## Time-reversal symmetry behind the perfectly transmitted channel

A phase-coherent, elastic conductor carries $N$ incoming and $N$ outgoing modes in each of its two leads. If $N$ is odd and an antiunitary symmetry $\Theta$ with $\Theta^2=-1$ holds, at least one transmission eigenvalue equals 1, whatever the symmetric disorder and the length. The assumption examined here is the symmetry itself. A magnetic field $B$ in the scattering region breaks it, and the expansion of the perfect channel's transmission loss in powers of $B$ has no term below order $B^2$.

### Where the symmetry enters

Let $\phi_n$ be the incoming modes of both leads, normalised to unit flux, and choose the outgoing modes as $\Theta\phi_n$. The leads are field-free, so this choice is possible at every $B$. In the leads a scattering state is

$$\psi=\sum_n\left(a_n\phi_n+b_n\Theta\phi_n\right),\qquad b=S(B)\,a .$$

Since $\Theta$ is antiunitary and $\Theta^2=-1$,

$$\Theta\psi=\sum_n\left(a_n^*\,\Theta\phi_n-b_n^*\,\phi_n\right).$$

This state solves the problem with the field reversed. Its incoming amplitudes are $-b^*$ and its outgoing amplitudes are $a^*$, hence $a^*=-S(-B)S(B)^*a^*$ for every $a$. With unitarity,

$$S(-B)=-S(B)^T .$$

The reflection matrix $r$ of the left lead is a diagonal block of $S$, so it obeys the same relation. Symmetry enters when $B=0$ is set: then $r=-r^T$, and

$$\det r=\det r^T=(-1)^N\det r .$$

For odd $N$ this gives $\det r=0$. A unit vector $w$ with $rw=0$ exists, and $t^\dagger t=1-r^\dagger r$ gives $t^\dagger t\,w=w$: a channel with $T=1$. The parity that matters is that of $N$, the number of incoming modes per lead.

### The first correction for any odd $N$

Let $r$ be analytic in $B$ near zero, $r(B)=r_0+Br_1+O(B^2)$. The relation $r(-B)=-r(B)^T$ yields

$$r_0^T=-r_0,\qquad r_1^T=r_1 .$$

Assume that $w$ spans the whole null space of $r_0$. Antisymmetry also gives $w^Tr_0=0$. The adjugate satisfies $r_0\,\mathrm{adj}(r_0)=\mathrm{adj}(r_0)\,r_0=0$, so its columns are proportional to $w$ and its rows to $w^T$:

$$\mathrm{adj}(r_0)=c\,ww^T .$$

By the singular value decomposition, $|c|$ is the product of the nonzero singular values of $r_0$ (for $N=1$, $|c|=1$). Jacobi's formula then gives

$$\det r(B)=B\,\mathrm{tr}\left[\mathrm{adj}(r_0)\,r_1\right]+O(B^2)=cB\,w^Tr_1w+O(B^2).$$

The modulus of the determinant is the product of all singular values. Dividing by $|c|$ leaves the smallest one, $|B|\,|w^Tr_1w|$ to first order. Its square is the reflection probability of the formerly perfect channel:

$$1-T_{\max}=B^2\left|w^Tr_1w\right|^2+O(B^4).$$

The cubic term is absent because $r(B)$ and $r(-B)$ have the same singular values, while the smallest eigenvalue of $r^\dagger r$ is simple and analytic near $B=0$.

### The coefficient for an InAs/GaSb edge

Model one edge of an inverted InAs/GaSb bilayer as a single helical pair, $N=1$, isolated from the opposite edge. The field acts through a Zeeman term perpendicular to the edge's spin axis, on the segment $0<x<L$:

$$H=-i\hbar v\,\sigma_z\partial_x+U(x)+\Delta\,\sigma_x,\qquad \Delta=\tfrac12 g\mu_BB .$$

Here $v$ is the edge velocity, $g$ the effective factor for this field direction, and $U$ the disorder potential. With $\Theta=i\sigma_yK$, where $K$ is complex conjugation, the first two terms are invariant and the third changes sign.

For $\psi=(\psi_1,\psi_2)^T$ at energy $E$,

$$\psi_1'=\frac{i}{\hbar v}\left[(E-U)\psi_1-\Delta\psi_2\right],\qquad
\psi_2'=\frac{i}{\hbar v}\left[\Delta\psi_1-(E-U)\psi_2\right].$$

A wave incident from the left has $\psi_2(L)=0$. At zeroth order in $\Delta$, $\psi_1=e^{i\theta(x)}$ with

$$\theta(x)=\frac1{\hbar v}\int_0^x(E-U)\,dx' .$$

Writing $\psi_2=e^{-i\theta}\chi$ gives $\chi'=(i\Delta/\hbar v)e^{2i\theta}$ at first order. The outgoing left mode is $\Theta(1,0)^T=(0,-1)^T$, so $r=-\psi_2(0)/\psi_1(0)=-\chi(0)$. Integrating back from $\chi(L)=0$,

$$r=\frac{i\Delta}{\hbar v}\int_0^L e^{2i\theta(x)}dx+O(\Delta^3),$$

$$1-T=\left(\frac{\Delta}{\hbar v}\right)^2\left|\int_0^Le^{2i\theta(x)}dx\right|^2+O(\Delta^4).$$

The integral has modulus at most $L$. The $B^2$ term is therefore at most $(L/L_B)^2$, with $L_B=\hbar v/\Delta$. The bound is reached for $U=E$ throughout the segment.

In that clean case the equations can be solved at any $\Delta$: $\psi_2\propto\sinh[(x-L)/L_B]$ and $\psi_1\propto-i\cosh[(x-L)/L_B]$. Hence

$$1-T=\tanh^2\frac{L}{L_B}=\left(\frac{L}{L_B}\right)^2-\frac23\left(\frac{L}{L_B}\right)^4+\dots$$

At fixed nonzero $\Delta$, $T=\mathrm{sech}^2(L/L_B)$ tends to zero as $L$ grows. The protection for any length is lost with the symmetry.

### Disorder changes the coefficient

Let $U-E$ be Gaussian white noise with zero mean and correlator $W\delta(x-x')$. Then $\theta(x)-\theta(x')$ is Gaussian with variance $W|x-x'|/(\hbar v)^2$, and

$$\left\langle e^{2i[\theta(x)-\theta(x')]}\right\rangle=e^{-|x-x'|/\ell},\qquad \ell=\frac{(\hbar v)^2}{2W}.$$

Integrating over both positions gives, to order $B^2$,

$$\langle1-T\rangle=\frac{2\ell}{L_B^2}\left[L-\ell\left(1-e^{-L/\ell}\right)\right].$$

For $L\gg\ell$ this grows as $2\ell L/L_B^2$, linearly in $L$ instead of quadratically. This potential disorder leaves $T=1$ at $B=0$ and reduces the average $B^2$ term below its clean maximum.

### Size of the correction

Take a field of 0.05 T on a segment of 500 nm. The model parameters are an assumed velocity of 5 × 10⁴ m/s, an assumed effective factor $g$ of 10, and an assumed phase-correlation length $\ell$ of 100 nm. They give $\Delta$ = 0.0145 meV and $L_B$ = 2270 nm.

| Model edge | $1-T$ |
|---|---|
| Clean, $U=E$, order $B^2$ | 0.0483 |
| Clean, $U=E$, full solution | 0.0468 |
| Disorder average, order $B^2$ | 0.0155 |

At zero temperature the linear-response conductance of this edge is $(e^2/h)T$. The field thus lowers it by 4.68 % of $e^2/h$ in the clean case, and by 1.55 % on average in the disordered case at order $B^2$. These values belong to the model with the stated parameters. Halving the field divides both order-$B^2$ entries by four, and at zero field the perfectly transmitted channel is restored.

The transmission loss $1-T$ of the model edge is plotted against the field $B$, with $L$ = 500 nm, $v$ = 5 × 10⁴ m/s, $g$ = 10 and, for the disorder average, $\ell$ = 100 nm held fixed. All three curves leave zero with a flat start, as the absence of a linear term requires, and the disorder average has the smallest curvature. In the clean case the full solution follows the order-$B^2$ parabola at small fields and falls increasingly below it as the field grows.

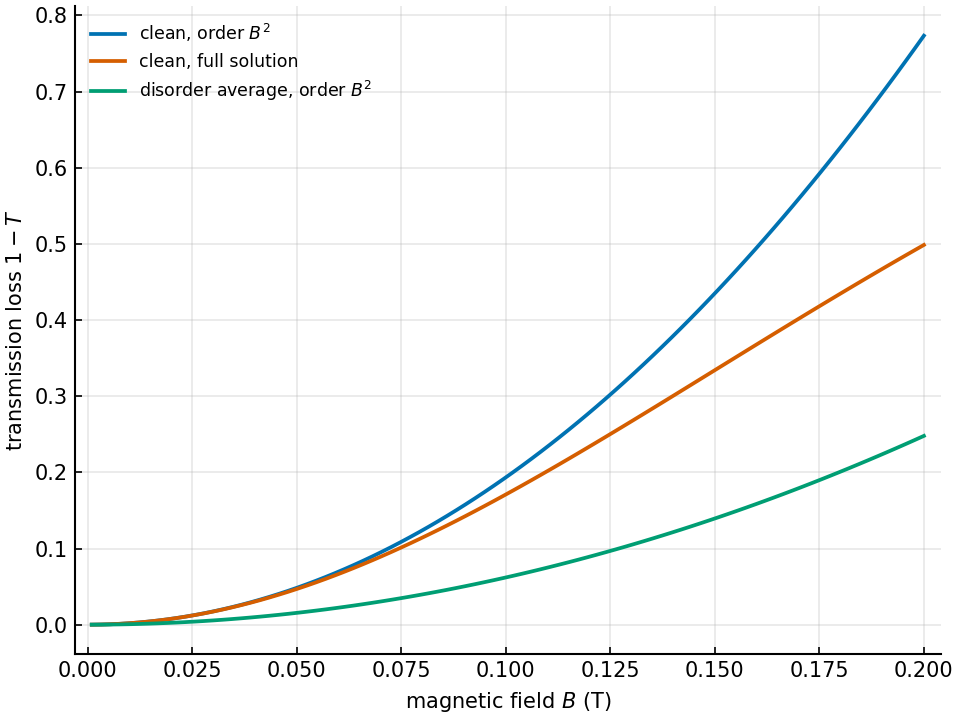

